# How does the incubation offset of HfO₂ on H-terminated Si respond when one thing is changed?

**Question.** I describe atomic layer deposition of HfO₂ from HfCl₄ and water on H-terminated Si with a two-site model: bare substrate grows at $G_s$ per cycle, film already present grows at $G_f$ per cycle, and each cycle covers a fraction $b$ of the substrate that is still bare. My parameters are assumed, not measured: $G_f$ = 0.05 nm, $G_s$ = 0.01 nm and $b$ = 0.05. I extrapolate the late, straight part of thickness against cycle number back to zero thickness and call the intercept the delay.

Which way does the delay move, and by how much, if I

- **A.** double $b$ and keep $G_s$;
- **B.** double $G_s$ and keep $b$;
- **C.** double $b$ and keep the thickness of the freshly formed patches;
- **D.** raise $G_f$ by a factor of 1.2;
- **E.** replace the surface by one on which the first growth is faster than growth on film?

I expected "faster coverage, shorter delay" and "faster growth, shorter delay" to cover everything. Do they?

---

**Answer.** No. Case D lengthens the delay although the film gets thicker, and on the surface of case E the effect of faster coverage depends on what you hold fixed. Both follow from writing the delay as a product of two factors.

## The result to reason from

One cycle is an HfCl₄ pulse, a purge, a water pulse and a purge. Thickness $h$ means deposited volume per substrate area. The premises are:

- the substrate is entirely bare at the start, and covered area stays covered;
- $G_s$, $G_f$ and $b$ do not change from cycle to cycle, with $0<b\le 1$;
- the coverage at the start of a cycle sets the growth in that cycle.

After $k$ cycles the bare fraction is $(1-b)^k$. Cycle $k+1$ therefore adds

$$G_s(1-b)^k+G_f\left[1-(1-b)^k\right].$$

Define the sum of the bare fractions at the start of each of the first $n$ cycles,

$$S_n(b)=\sum_{k=0}^{n-1}(1-b)^k=\frac{1-(1-b)^n}{b}.$$

Adding up $n$ cycles gives

$$h(n)=G_f\,n-(G_f-G_s)\,S_n(b).$$

As $n$ grows, $S_n$ tends to $1/b$, and $h$ approaches the line $G_f(n-n_0)$ with

$$n_0=\underbrace{\frac1b}_{\text{duration}}\times\underbrace{\left(1-\frac{G_s}{G_f}\right)}_{\text{loss per cycle}}.$$

The duration $1/b$ is the number of cycles that a point of the substrate starts in the bare state, averaged over the area. The second factor is the growth lost in each such cycle, in units of a full film cycle. A positive $n_0$ is a delay. A negative $n_0$ is a head start.

One more quantity is needed for case C. Let all material that lands on bare substrate in a cycle sit on the area newly covered in that cycle. The new patches then have the mean thickness $t=G_s/b$, and the delay can also be written

$$n_0=\frac1b-\frac{t}{G_f}.$$

The two forms are equal, but they answer different questions. The first suits a change of $b$ at fixed $G_s$, the second a change of $b$ at fixed $t$.

## Predictions before any arithmetic

**A. Double $b$, keep $G_s$.** The duration halves and the loss per cycle stays. The delay must halve. The same material per cycle is now spread over twice the area, so the patches are half as thick.

**B. Double $G_s$, keep $b$.** The duration stays and the loss per cycle shrinks. The delay falls by $G_s/(bG_f)$, where $G_s$ is the old value. The bare fraction follows the same course as before, so film closure does not come any earlier.

**C. Double $b$, keep $t$.** Since $G_s=bt$, the growth on bare substrate doubles too. Both factors shrink, and the delay must fall to less than half. The second form gives the size at once: the change is $-1/(2b)$, whatever $t$ and $G_f$ are.

**D. Raise $G_f$.** The duration stays. Each bare cycle now misses a larger share of a film cycle, because the standard of comparison has gone up. The delay gets longer. The film nevertheless gets thicker: the covered area grows faster and the bare area grows as before. The gain in thickness is

$$\Delta h(n)=\Delta G_f\,\left[n-S_n(b)\right].$$

Every term of $S_n$ is at most 1 and the first equals 1, so this gain is zero for $n=1$ and positive for every later cycle.

**E. Take a surface with $G_s>G_f$.** The loss per cycle is negative, and so is $n_0$. If $b$ is then doubled at fixed $G_s$, the favourable period is cut short, and the head start halves. If $b$ is doubled at fixed $t$, the change is again $-1/(2b)$, and the head start increases.

The two derivatives summarise the role of $b$:

$$\left(\frac{\partial n_0}{\partial b}\right)_{G_s}=-\frac{n_0}{b},\qquad
\left(\frac{\partial n_0}{\partial b}\right)_{t}=-\frac{1}{b^2}.$$

The first has a sign that depends on the surface. The second is negative on both kinds of surface.

## The numbers

With your assumed parameters the duration is 20.0 cycles and the loss per cycle is 0.80. The delay is their product, 16.0 cycles. The patch thickness is 0.20 nm.

For case E I assume a model surface with $G_s$ = 0.075 nm and $b$ = 0.25, and the original $G_f$. Its patch thickness is 0.30 nm. The last column is the thickness after a run of 80 cycles, from the full expression for $h(n)$.

| Case | Change | $n_0$ (cycles) | $h$ (nm) |
|---|---|---:|---:|
| start | none | 16.0 | 3.213 |
| A | $b$ doubled, $G_s$ fixed | 8.0 | 3.600 |
| B | $G_s$ doubled, $b$ fixed | 12.0 | 3.410 |
| C | $b$ doubled, $t$ fixed | 6.0 | 3.700 |
| D | $G_f$ raised | 16.7 | 3.817 |
| E | surface with $G_s>G_f$ | -2.0 | 4.100 |
| E, then A | $b$ doubled, $G_s$ fixed | -1.0 | 4.050 |
| E, then C | $b$ doubled, $t$ fixed | -4.0 | 4.200 |

All the predicted signs appear. Three of the sizes deserve a closer look.

**Why C is not A plus B.** Case A changes the delay by -8.0 cycles and case B by -4.0 cycles. Their sum is -12.0, whereas C gives -10.0. The factors multiply. Once $b$ has been doubled, the better growth on bare substrate acts for half the duration, and so it saves half as many cycles as in B:

$$\Delta n_0=-\frac{n_0}{2}-\frac{G_s}{2bG_f}=-\frac{1}{2b}.$$

**Why D looks contradictory.** The delay grows by 0.67 cycles while the thickness after 80 cycles grows by 0.603 nm. The delay compares your film with one that grows at $G_f$ from the first cycle. That reference film has itself become thicker. The late shortfall against it is $G_fn_0=(G_f-G_s)/b$, and it rises from 0.80 nm to 1.00 nm. A longer delay is therefore no proof of a thinner film when $G_f$ differs between two runs.

**Why E reverses A.** On the slow surface, a bare cycle is a cost, so ending the bare period early is a gain. On the fast surface, a bare cycle is a bonus, and ending it early at the same $G_s$ gives some of that bonus away. At fixed $t$ each newly covered area still receives its full patch thickness, and it reaches the film state sooner. That helps on either surface.

$b$ is raised from its starting value to twice that value, from 0.05 on the slow surface and from 0.25 on the fast one, with $G_f$ = 0.05 nm throughout. Each surface has one curve at fixed $G_s$ (0.01 nm slow, 0.075 nm fast) and one at fixed $t$ (0.20 nm slow, 0.30 nm fast). Only the curve for the fast surface at fixed $G_s$ rises towards zero, as its head start shrinks; the other three fall.

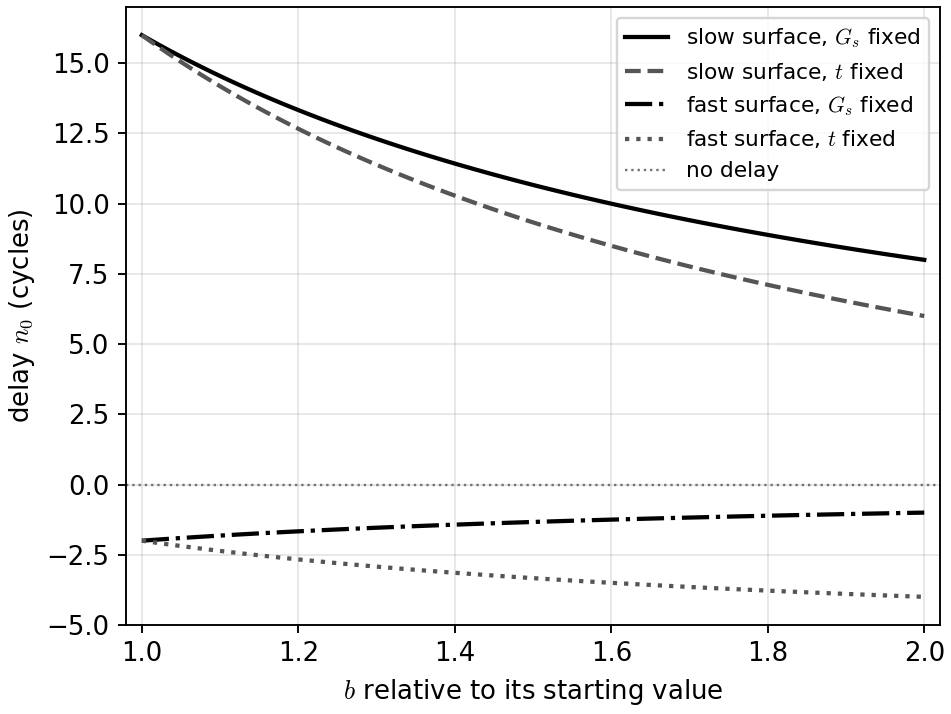

## Two further changes: a short run, and closure as the criterion

**Stop after 20 cycles.** The shift of $n_0$ describes the late line, and a short run has not collected all of it. For case A the gain in thickness after $n$ cycles is

$$\Delta h(n)=(G_f-G_s)\left[S_n(b)-S_n(2b)\right].$$

This is 0.162 nm after 20 cycles and 0.387 nm after 80 cycles. Its limit is $(G_f-G_s)/(2b)$ = 0.400 nm. The sign is right from the second cycle on, since $S_n(b)>S_n(2b)$ for $n\ge2$. In the first cycle the gain is zero, because the whole substrate starts bare in both runs.

**Ask for closure instead of delay.** Closure depends on $b$ alone. The bare fraction reaches a chosen value $\varepsilon$ at

$$n_\varepsilon=\frac{\ln\varepsilon}{\ln(1-b)}.$$

For $\varepsilon$ = 1 % your starting parameters give $n_\varepsilon$ = 89.8, and the next whole cycle is the first to get below that value. Compare this with the delay: after 16 cycles, 44 % of the substrate is still bare. The intercept of the late line does not mark a closed film.

Doubling $b$ lowers $n_\varepsilon$ to 43.7, in case A and in case C alike. That is less than half the original value, because $1-2b<(1-b)^2$. Doubling $G_s$ at fixed $b$, as in B, or raising $G_f$, as in D, leaves $n_\varepsilon$ where it was, although both move the delay.

## The rule that replaces the two you expected

Ask first how the change alters the time spent bare, $1/b$. Then ask how it alters the loss per bare cycle, $1-G_s/G_f$, including its sign. Multiply the two to get the delay. If $b$ changes, decide whether $G_s$ or the patch thickness $G_s/b$ stays fixed. If $G_f$ changes, compare thicknesses as well as delays.